# The Fer product expansion

**Problem.** A propagator obeys $\dot U=-iH(t)U$ with $U(0)=1$.

(a) Write $U$ as a product of exponentials and find the recursion for their exponents.

(b) Bound the error left after $k$ factors and give a sufficient condition for convergence.

(c) Find the order in $H$ at which the $k$-th exponent starts, and the order through which $k$ factors reproduce $U$.

(d) Use two factors to find the Bloch–Siegert shift of a spin 1/2, and evaluate it at low field.

## Premises and conventions

1. The state space has finite dimension. $H(t)$ is Hermitian, continuous in $t\ge 0$, and measured in angular frequency units.
2. $\|X\|$ is the operator norm, the largest singular value of $X$. It is unchanged by unitary factors and obeys $\|XY\|\le\|X\|\,\|Y\|$, so $\|[X,Y]\|\le 2\|X\|\,\|Y\|$.
3. We write $\mathrm{ad}_F X=[F,X]$. Then

$$e^{-sF}Xe^{sF}=\sum_{n=0}^{\infty}\frac{(-s)^n}{n!}\,\mathrm{ad}_F^{\,n}X, \tag{1}$$

because both sides solve $dY/ds=-[F,Y]$ with $Y(0)=X$.

4. Orders are counted by replacing $H$ with $\lambda H$ and expanding in powers of $\lambda$.

## (a) The product and its recursion

**Step 1. Derivative of an exponential.** For a differentiable matrix $F(t)$ define $G(s)=e^{-sF}\,\partial_t e^{sF}$. Since $\partial_s e^{sF}=Fe^{sF}$,

$$\partial_sG=-e^{-sF}F\,\partial_te^{sF}+e^{-sF}\,\partial_t\!\left(Fe^{sF}\right)=e^{-sF}\dot F\,e^{sF}.$$

Integration from $s=0$, where $G=0$, to $s=1$ gives

$$e^{-F}\,\partial_te^{F}=\int_0^1e^{-sF}\dot F\,e^{sF}\,ds. \tag{2}$$

**Step 2. Splitting off one factor.** Set

$$F_1(t)=-i\int_0^tH(t')\,dt',\qquad U=e^{F_1}U_1 .$$

As $F_1(0)=0$, the remainder starts from $U_1(0)=1$. Insert the product into the equation of motion and multiply from the left by $e^{-F_1}$:

$$\dot U_1=\left(-i\,e^{-F_1}He^{F_1}-e^{-F_1}\,\partial_te^{F_1}\right)U_1 .$$

With (2) and $\dot F_1=-iH$ this becomes $\dot U_1=-iH_1U_1$, where

$$H_1=e^{-F_1}He^{F_1}-\int_0^1e^{-sF_1}He^{sF_1}\,ds. \tag{3}$$

$F_1$ is anti-Hermitian, so $e^{sF_1}$ is unitary for real $s$. Both terms of (3) are therefore Hermitian, and both are continuous in $t$.

**Step 3. The commutator series.** Expand both terms of (3) by (1). The $n$-fold commutator receives the coefficient

$$\frac{(-1)^n}{n!}\left(1-\int_0^1s^n\,ds\right)=\frac{(-1)^n\,n}{(n+1)!}.$$

It vanishes for $n=0$, so the term linear in $H$ cancels:

$$H_1=-\frac12[F_1,H]+\frac13[F_1,[F_1,H]]-\frac18[F_1,[F_1,[F_1,H]]]+\dots$$

The series converges absolutely for any $F_1$, because $\|\mathrm{ad}_{F_1}^{\,n}H\|\le(2\|F_1\|)^n\|H\|$. The same bound justifies integrating term by term.

**Step 4. Iteration.** $H_1$ satisfies premise 1, and $U_1$ obeys an equation of the same form as $U$. Steps 2 and 3 can thus be repeated. With $H_0=H$, define for $k\ge1$

$$\boxed{F_k(t)=-i\int_0^tH_{k-1}(t')\,dt',\qquad H_k=\sum_{n=1}^{\infty}\frac{(-1)^n\,n}{(n+1)!}\,\mathrm{ad}_{F_k}^{\,n}H_{k-1}.} \tag{4}$$

By induction,

$$U=P_kU_k,\qquad P_k=e^{F_1}e^{F_2}\cdots e^{F_k},\qquad \dot U_k=-iH_kU_k, \tag{5}$$

with $U_k(0)=1$. Every $H_k$ is Hermitian, so the truncated product $P_k$ and the remainder $U_k$ are unitary.

## (b) Error and convergence

**Step 5. A bound on the next Hamiltonian.** Put $X(s)=e^{-sF_k}H_{k-1}e^{sF_k}$. Equation (3) at stage $k$, followed by an integration by parts, gives

$$H_k=X(1)-\int_0^1X(s)\,ds=\int_0^1s\,X'(s)\,ds=-\int_0^1s\,e^{-sF_k}[F_k,H_{k-1}]\,e^{sF_k}\,ds .$$

The unitary factors leave the norm unchanged, and $\int_0^1s\,ds=1/2$. Hence

$$\|H_k\|\le\tfrac12\,\|[F_k,H_{k-1}]\|\le\|F_k\|\,\|H_{k-1}\|. \tag{6}$$

**Step 6. Solving the recursion of bounds.** Define

$$K_k(t)=\int_0^t\|H_k(t')\|\,dt'.$$

From (4), $\|F_k\|\le K_{k-1}$. Then (6) reads $\dot K_k\le K_{k-1}\dot K_{k-1}$. All $K_k$ vanish at $t=0$, so integration gives $K_k\le K_{k-1}^2/2$, that is, $K_k/2\le(K_{k-1}/2)^2$. Applying this $k$ times yields

$$K_k\le2\left(\frac{K_0}{2}\right)^{2^k}. \tag{7}$$

**Step 7. The truncation error.** By (5), $U-P_k=P_k(U_k-1)$, and the equation for $U_k$ integrates to

$$U_k(t)-1=-i\int_0^tH_k(t')\,U_k(t')\,dt'.$$

Since $P_k$ and $U_k$ are unitary, $\|U-P_k\|=\|U_k-1\|\le K_k$. With (7),

$$\boxed{\|U(t)-P_k(t)\|\le2\left(\frac{K_0(t)}{2}\right)^{2^k}.} \tag{8}$$

The right side tends to zero as $k\to\infty$ if $K_0(t)<2$. Therefore

$$\boxed{U(t)=e^{F_1}e^{F_2}e^{F_3}\cdots\quad\text{if}\quad\int_0^t\|H(t')\|\,dt'<2.} \tag{9}$$

$K_0$ does not decrease with time, so the convergence is uniform on $[0,t]$. The condition is sufficient but not necessary. If the values of $H$ at all times commute with one another, then $H_1=0$ and $U=e^{F_1}$ for any $K_0$.

Each added factor doubles the slope of the error bound (8), drawn against $K_0$ on logarithmic axes for $k=1$, 2 and 3. The three lines meet at $K_0=2$, and only to the left of this point does a further factor tighten the bound. The other marked value, 0.190, is the upper estimate $\bar K$ of $K_0$ over one period for the driven spin of part (d).

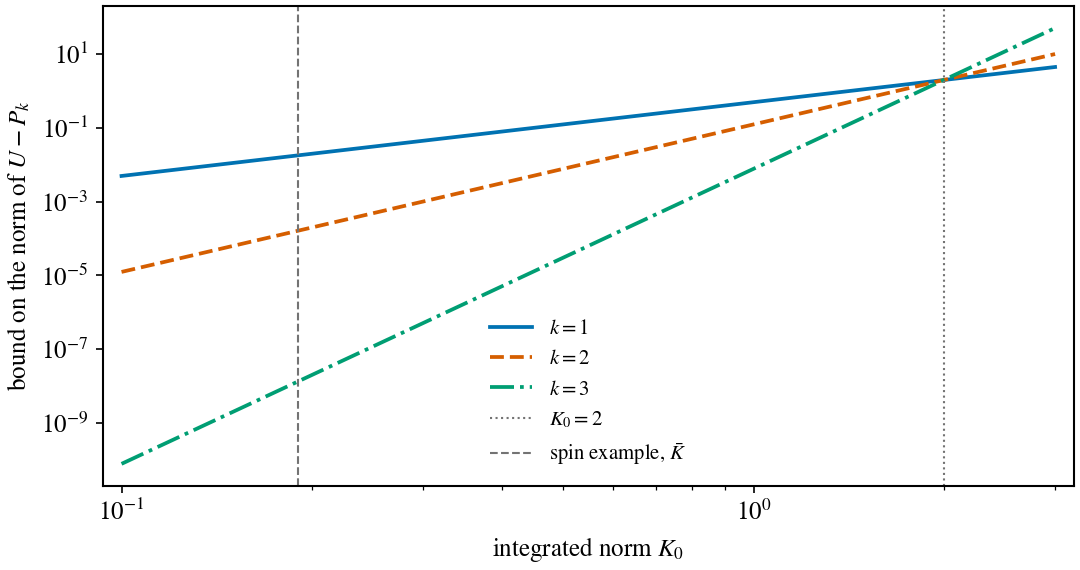

## (c) Orders

**Step 8.** Replace $H$ with $\lambda H$. The Dyson series represents $U$ as a power series in $\lambda$. The matrices $F_k$ and $P_k$ are built from $\lambda H$ by products, exponentials and integrals over finite intervals, so they are power series in $\lambda$ as well.

For $\lambda>0$ the replacement turns $K_0$ into $\lambda K_0$. Equations (7) and (8), with $\|F_k\|\le K_{k-1}$, give

$$\|F_k\|\le2\left(\frac{\lambda K_0}{2}\right)^{2^{k-1}},\qquad\|U-P_k\|\le2\left(\frac{\lambda K_0}{2}\right)^{2^k}.$$

A power series bounded by a constant times $\lambda^m$ as $\lambda\to0$ has no term below order $m$. Thus **$F_k$ starts at order $2^{k-1}$ or higher, and $k$ factors reproduce $U$ through order $2^k-1$.**

## (d) The Bloch–Siegert shift

**Step 9. Model and rotating frame.** Model a paramagnetic defect in a semiconductor as an isolated electron spin 1/2, without relaxation or hyperfine coupling, with an assumed isotropic $g$ factor of 2. A static field $B_0$ lies along $z$, and a field $B_1\cos\omega t$ along $x$. With $\mathbf S$ equal to half the vector of Pauli matrices,

$$H_{\rm lab}=\omega_0S_z+2\omega_1\cos(\omega t)\,S_x,\qquad\omega_0=\frac{g\mu_BB_0}{\hbar},\qquad\omega_1=\frac{g\mu_BB_1}{2\hbar}.$$

Write $U_{\rm lab}=e^{-i\omega tS_z}U$ and use $e^{i\omega tS_z}S_xe^{-i\omega tS_z}=S_x\cos\omega t-S_y\sin\omega t$. Then $U$ is generated by $H=\mathbf h\cdot\mathbf S$, with

$$\mathbf h=\big(\omega_1(1+\cos\theta),\;-\omega_1\sin\theta,\;\Delta\big),\qquad\theta=2\omega t,\qquad\Delta=\omega_0-\omega .$$

This Hamiltonian has the period $T=\pi/\omega$, so $U(nT)=U(T)^n$. It is traceless, so $U(T)$ is a spin rotation through an angle $\Phi$ given by $\cos(\Phi/2)=\tfrac12\mathrm{tr}\,U(T)$. We define resonance as the minimum of $\Phi$ near $\Delta=0$ when $B_0$ is varied at fixed $\omega$ and $B_1$.

Put $\delta=\Delta/\omega$ and $\eta=\omega_1/\omega$. Both scale with $\lambda$, and $O_m$ denotes terms of total degree $m$ or higher in them.

**Step 10. First factor.** Integration gives $F_1=-i\,\mathbf f\cdot\mathbf S$, with

$$\mathbf f=\frac{1}{2\omega}\big(\omega_1(\theta+\sin\theta),\;-\omega_1(1-\cos\theta),\;\Delta\theta\big).$$

At $t=T$, where $\theta=2\pi$, this is $F_1(T)=-i\,\mathbf a\cdot\mathbf S$ with $\mathbf a=\pi(\eta,0,\delta)$. The rotation angle of this factor, $a=\pi\sqrt{\eta^2+\delta^2}$, is least at $\delta=0$, so one factor gives no shift.

**Step 11. Second factor.** The spin commutation rules give $[F_1,H]=(\mathbf f\times\mathbf h)\cdot\mathbf S$, where

$$\mathbf f\times\mathbf h=\frac{\omega_1}{2\omega}\big(\Delta(\theta\sin\theta+\cos\theta-1),\;\Delta(\theta\cos\theta-\sin\theta),\;-\omega_1\theta\sin\theta\big).$$

Use $dt=d\theta/2\omega$, $\int_0^{2\pi}\theta\sin\theta\,d\theta=-2\pi$ and $\int_0^{2\pi}\theta\cos\theta\,d\theta=0$. Equation (4) then gives $F_2(T)=-i\,\mathbf b\cdot\mathbf S$, with

$$\mathbf b=-\frac12\int_0^T\mathbf f\times\mathbf h\,dt+O_3=\pi\left(\frac{\eta\delta}{2},\;0,\;-\frac{\eta^2}{4}\right)+O_3 .$$

**Step 12. The rotation angle.** By part (c), $U(T)=e^{F_1}e^{F_2}+O_4$. Insert $e^{-i\mathbf a\cdot\mathbf S}=\cos(a/2)-2i\sin(a/2)\,\hat{\mathbf a}\cdot\mathbf S$ and the corresponding form for $\mathbf b$, where a hat marks a unit vector. Taking half the trace,

$$\cos\frac\Phi2=\cos\frac a2\cos\frac b2-\hat{\mathbf a}\cdot\hat{\mathbf b}\,\sin\frac a2\sin\frac b2+O_4=1-\frac{a^2}{8}-\frac{\mathbf a\cdot\mathbf b}{4}+O_4 .$$

Comparison with $\cos(\Phi/2)=1-\Phi^2/8+O(\Phi^4)$ gives $\Phi^2=a^2+2\,\mathbf a\cdot\mathbf b+O_4$. The $x$ components contribute $\pi^2\eta^2\delta$ to $2\,\mathbf a\cdot\mathbf b$, and the $z$ components contribute $-\pi^2\eta^2\delta/2$. Hence

$$\frac{\Phi^2}{\pi^2}=\eta^2+\delta^2+\frac{\eta^2\delta}{2}+O_4 . \tag{10}$$

**Step 13. The resonance.** Near the origin $\Phi^2$ is a power series in $\delta$ and $\eta$. It is even in $\eta$, because a rotation by $\pi$ about $z$ reverses $\omega_1$ and preserves the trace. The derivative of the remainder in (10) with respect to $\delta$ therefore consists of multiples of $\delta^3$, $\delta\eta^2$ and $\eta^4$.

The minimum satisfies $2\delta+\eta^2/2=0$ up to these terms, which are $O(\eta^4)$ when $\delta$ is of order $\eta^2$. Thus $\delta_{\rm res}=-\eta^2/4+O(\eta^4)$. With $B_\omega=\hbar\omega/(g\mu_B)$ and $\eta=B_1/(2B_\omega)$, the Bloch–Siegert shift to leading order in $\eta$ is

$$\boxed{\omega-\omega_{0,\rm res}=\frac{\omega_1^2}{4\omega},\qquad B_{0,\rm res}-B_\omega=-\frac{B_1^2}{16B_\omega}.} \tag{11}$$

**Step 14. Convergence over one period.** The norm of the Hamiltonian is

$$\|H\|=\tfrac12|\mathbf h|=\tfrac12\sqrt{\Delta^2+4\omega_1^2\cos^2\omega t}\le\tfrac12|\Delta|+\omega_1|\cos\omega t| .$$

Integration over one period gives

$$K_0(T)\le\bar K=\frac{\pi|\delta|}{2}+2\eta . \tag{12}$$

**Numerical illustration.** Drive the model spin at $\omega/2\pi$ = 30 MHz with $B_1$ = 0.2 mT. The unshifted resonance field is $B_\omega$ = 1.0717 mT, so that $\eta$ = 0.0933 and, to leading order, $\delta_{\rm res}$ = −0.00218.

At this detuning (12) gives $\bar K$ = 0.190. This is below 2, so the Fer product converges over the period. Equation (8), with $\bar K$ in place of $K_0$, bounds the error of $P_k(T)$ built from the full recursion (4):

| Factors $k$ | Reproduces $U$ through order | Bound on the norm of $U(T)-P_k(T)$ |
|---|---|---|
| 1 | 1 | 0.0181 |
| 2 | 3 | 1.63 × 10⁻⁴ |
| 3 | 7 | 1.33 × 10⁻⁸ |

By (11), the resonance of the model lies at $B_{0,\rm res}$ = 1.0694 mT. This is **2.33 µT below $B_\omega$**, and the Larmor frequency at resonance is **65.3 kHz below the drive frequency**.